Student: A potential with two minima has two Bohr–Sommerfeld ladders, one for each well. Why should it need a quantisation rule of its own?

Lecturer: Because one wavefunction has to serve both wells, and its two halves must match inside the barrier. We start from three premises. First, the nuclei of a non-rotating diatomic molecule, with reduced mass μ, move on a single continuous potential curve V(R):

−(ħ²/2μ) ψ″ + V(R) ψ = E ψ.   (1)

Primes denote derivatives with respect to the internuclear distance R.

Second, E lies above both minima and below the barrier top, and there are four turning points a₁ < b₁ < a₂ < b₂, each with nonzero slope V′. The inner well runs from a₁ to b₁ and the outer well from a₂ to b₂. To the left of a₁ and to the right of b₂, ψ decays. Define k = √[2μ(E − V)]/ħ where E > V, and κ = √[2μ(V − E)]/ħ where E < V. Writing the limits in brackets, the well actions and the barrier integral are

α₁ = ∫[a₁, b₁] k dR,   α₂ = ∫[a₂, b₂] k dR,   K = ∫[b₁, a₂] κ dR.   (2)

All three are dimensionless functions of E.

Third, we work to leading semiclassical order. Away from the turning points we require |k′| ≪ k² and |κ′| ≪ κ², and we drop the second derivative of the wave's amplitude. Around each turning point we treat V as linear, out to where those inequalities hold.

Student: What does the third premise buy you?

Lecturer: Explicit solutions. In a well, (1) reads ψ″ + k²ψ = 0. Insert ψ = A exp(iS) with real A and S, and separate real and imaginary parts:

S′² = k² + A″/A,   (A²S′)′ = 0.

Dropping A″/A gives S′ = ±k. The second equation says that A²S′ is constant, so A is proportional to 1/√k. In a forbidden region the same steps, with real exponentials, give exp(±∫κ dR)/√κ.

Student: Those diverge at every turning point, just where you need to join them.

Lecturer: There we use the linear potential instead. Let x be the distance from the turning point multiplied by (2μ|V′|/ħ²)^(1/3), counted positive on the forbidden side. Equation (1) becomes Airy's equation, d²ψ/dx² = xψ, with independent solutions Ai and Bi. Put ζ = (2/3)|x|^(3/2). Apart from the common factor 1/(√π |x|^(1/4)), their leading forms at large |x| are

Ai: sin(ζ + π/4) for x < 0,   ½ exp(−ζ) for x > 0,
Bi: cos(ζ + π/4) for x < 0,   exp(ζ) for x > 0.

For a linear potential, k and κ are the same constant times √|x|. Also, ζ equals θ = ∫k dR on the allowed side and η = ∫κ dR on the forbidden side, both counted positive away from the turning point. Hence the connection formulas are

sin(θ + π/4)/√k ↔ ½ exp(−η)/√κ,   (3a)
cos(θ + π/4)/√k ↔ exp(η)/√κ.   (3b)

Because θ and η increase away from the turning point, these hold whichever side the well is on.

Student: Then start at the inner wall. The wavefunction decays to the left of a₁, so I must use (3a).

Lecturer: Yes. With a constant C₁, the wave in the inner well is

ψ = (C₁/√k) sin(∫[a₁, R] k dR + π/4).

To cross b₁, measure the phase from there: θ = ∫[R, b₁] k dR. The integral in the sine is α₁ − θ, and

sin(α₁ − θ + π/4) = cos α₁ cos(θ + π/4) + sin α₁ sin(θ + π/4).

Apply (3b) to the first term and (3a) to the second. Inside the barrier, with η = ∫[b₁, R] κ dR,

ψ = (C₁/√κ) [cos α₁ exp(η) + ½ sin α₁ exp(−η)].   (4)

Student: I object. You keep a decaying exponential next to a growing one. Why not discard it?

Lecturer: The growing term carries the factor cos α₁, which vanishes when α₁ is an odd multiple of π/2. Near such energies the exponentials alone do not decide which term is larger. Since Ai and Bi solve a linear equation, we continue each term separately and keep both.

Now repeat the argument from the outer wall, starting with ψ = (C₂/√k) sin(∫[R, b₂] k dR + π/4). The barrier integral from R to a₂ is K − η, so

ψ = (C₂/√κ) [cos α₂ exp(K − η) + ½ sin α₂ exp(η − K)].   (5)

Expressions (4) and (5) describe the same function. The coefficients of exp(η) must agree, and so must those of exp(−η):

C₁ cos α₁ = ½ C₂ exp(−K) sin α₂,
½ C₁ sin α₁ = C₂ exp(K) cos α₂.   (6)

A nonzero solution requires a vanishing determinant, which means cos α₁ cos α₂ = ¼ [exp(−K)]² sin α₁ sin α₂. When neither sine is zero, we divide and obtain the quantisation rule below the barrier:

cot α₁ cot α₂ = ¼ [exp(−K)]².   (7)

The factor ¼ is the product of the two factors ½ supplied by (3a), one at each side of the barrier.

Student: Where have my two ladders gone?

Lecturer: Let K grow without bound. Then one of the cosines must vanish, so α₁ = (v₁ + ½)π or α₂ = (v₂ + ½)π, with v₁, v₂ = 0, 1, 2, … These are your ladders. Choose one level from each and call their energies E₁ and E₂.

Student: Equation (7) is transcendental. I see no two-level problem in it.

Lecturer: Expand it about those energies. We need dαᵢ/dE for well i = 1, 2. The moving limits contribute nothing, because k vanishes there. In the integrand, ∂k/∂E = μ/(ħ²k) = 1/(ħu), where u = ħk/μ is the classical speed. The integral of dR/u across a well is half a period, π/ωᵢ. Therefore

dαᵢ/dE = (μ/ħ²) ∫dR/k = π/(ħωᵢ).   (8)

Here ωᵢ is the classical angular frequency at energy E. We have not assumed harmonic wells.

Write αᵢ = (vᵢ + ½)π + δᵢ, so that cot αᵢ = −tan δᵢ. Now add a fourth premise: over the energy interval of the pair, |δᵢ| ≪ 1, and ω₁, ω₂ and K may be fixed at their values at the mean energy Ē = (E₁ + E₂)/2. To first order in δᵢ,

cot αᵢ = −π(E − Eᵢ)/(ħωᵢ).

Insert this in (7) and multiply by ħ²ω₁ω₂/π²:

(E − E₁)(E − E₂) = H²,   (9)

H = [ħ√(ω₁ω₂)/(2π)] exp(−K).   (10)

Equation (9) is the secular equation of a symmetric two-by-two matrix with diagonal elements E₁ and E₂ and off-diagonal element H.

Student: It contains H², so you cannot know the sign of H.

Lecturer: The sign reverses when either basis function is multiplied by −1, so we choose H positive by convention. With the detuning Δ = E₁ − E₂, the roots are

E± = Ē ± G/2,   G = √(Δ² + 4H²).   (11)

Both lie within |Δ| + H of E₁ and of E₂. The δᵢ are therefore small when |Δ| and H are small compared with ħω₁ and ħω₂.

Student: Matching eigenvalues is not enough. Does the wavefunction divide between the wells as the matrix says it should?

Lecturer: Let us calculate the probabilities P₁ and P₂ of the two wells. As a fifth premise, we normalise over the allowed regions and replace the squared sine by its average, ½. Using (8),

Pᵢ = ½ Cᵢ² ∫dR/k = πħCᵢ²/(2μωᵢ).

Each line of (6) gives an expression for C₂/C₁. Multiplying the two eliminates K:

(C₂/C₁)² = sin 2α₁/sin 2α₂.

For small δᵢ this is δ₁/δ₂, which equals (ω₂/ω₁)(E − E₁)/(E − E₂). The frequencies cancel in the ratio of probabilities:

P₂/P₁ = (E − E₁)/(E − E₂).

An eigenvector of the matrix has components in the ratio (E − E₁)/H. Square that and use (9), and you get the same expression. With P₁ + P₂ = 1, the inner-well probability of the levels E± is

P₁± = ½ (1 ± Δ/G).   (12)

Student: So wells of quite different shape can share a level equally?

Lecturer: Yes, at Δ = 0, where the gap takes its smallest value for a given H, namely twice H. For |Δ| ≫ H, expanding (12) gives a probability H²/Δ² in the less occupied well. The mixing is thus set by the ratio of H to the detuning.

Student: Show me numbers for the double-minimum second ¹Σu⁺ state of Na₂.

Lecturer: We will use a model of it. Take an atomic mass of 22.98977 amu, so that μ = 11.49 amu. All parameters of the curve are assumed, and the results belong to the model. Energies are divided by hc and quoted in cm⁻¹.

Use two parabolas, V = Uᵢ + ½μωᵢ²(R − Rᵢ)², joined where they cross between the minima. Assume R₁ = 3.7 Å and R₂ = 6.0 Å, with ħω₁ = 100 cm⁻¹ and ħω₂ = 60 cm⁻¹. Put the energy zero at U₂ = 0 and assume U₁ = 600.1 cm⁻¹, chosen to bring two levels close together. The parabolas meet at R = 4.43 Å, at the height U = 1511 cm⁻¹.

In each well k(R) traces half an ellipse, whose area is αᵢ = πnᵢ with nᵢ = (E − Uᵢ)/(ħωᵢ). Hence Eᵢ = Uᵢ + ħωᵢ(vᵢ + ½). The inner level v₁ = 4 lies at 1050.1 cm⁻¹ and the outer level v₂ = 17 at 1050.0 cm⁻¹, so Δ = 0.1 cm⁻¹.

For the barrier, let s be the distance from Rᵢ divided by the turning-point distance of that well. Then κ |dR| = 2nᵢ√(s² − 1) ds. Integrating from each turning point to the junction gives

K = Σᵢ nᵢ [sᵢ√(sᵢ² − 1) − arcosh sᵢ],   sᵢ² = (U − Uᵢ)/(E − Uᵢ).

At Ē this is K = 5.50, and (10) gives H = 0.0503 cm⁻¹. By (11) the levels lie at 1049.979 and 1050.121 cm⁻¹, with a gap G = 0.142 cm⁻¹. By (12) the upper level has inner-well probability 0.853, and the lower level 0.147. The largest |δᵢ| is 0.0063. Solving (7) itself, with K varying with energy, gives a gap of 0.142 cm⁻¹.

The energies E± of (11), measured from Ē, are plotted against the detuning Δ, with H held at 0.0503 cm⁻¹ and our model's Δ = 0.1 cm⁻¹ marked. The ladder levels E₁ and E₂ cross at Δ = 0, but the levels of the double well come no closer than 2H = 0.101 cm⁻¹. Each follows one ladder on the far left and the other on the far right, so the upper level passes from the outer well to the inner well as Δ increases.

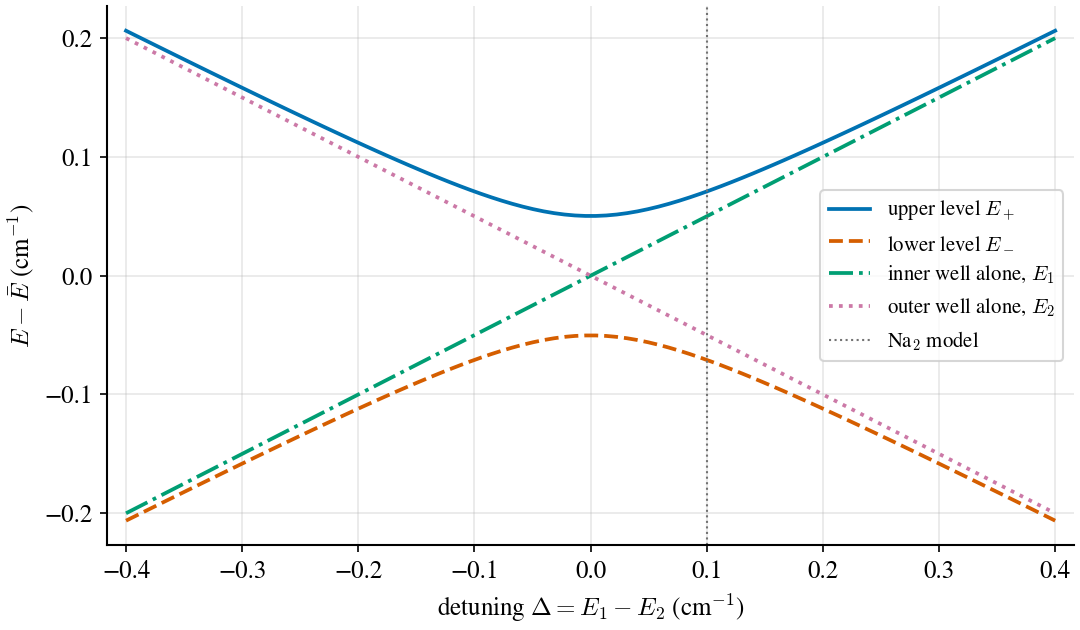

Student: That checks the expansion, but not the third premise. Your barrier even has a corner.

Lecturer: At the corner κ is continuous, so the leading-order solutions continue through it. The ratio |κ′|/κ² there is 0.15 on the inner side and 0.12 on the outer side. To test the outcome, we diagonalise (1) for the same curve in a basis of sinc functions on a grid of spacing 0.04 Å, using no connection formula. That gives a gap of 0.139 cm⁻¹, and the upper level has probability 0.836 on the inner side of the junction. Both agree with the two-level values to within 5 percent.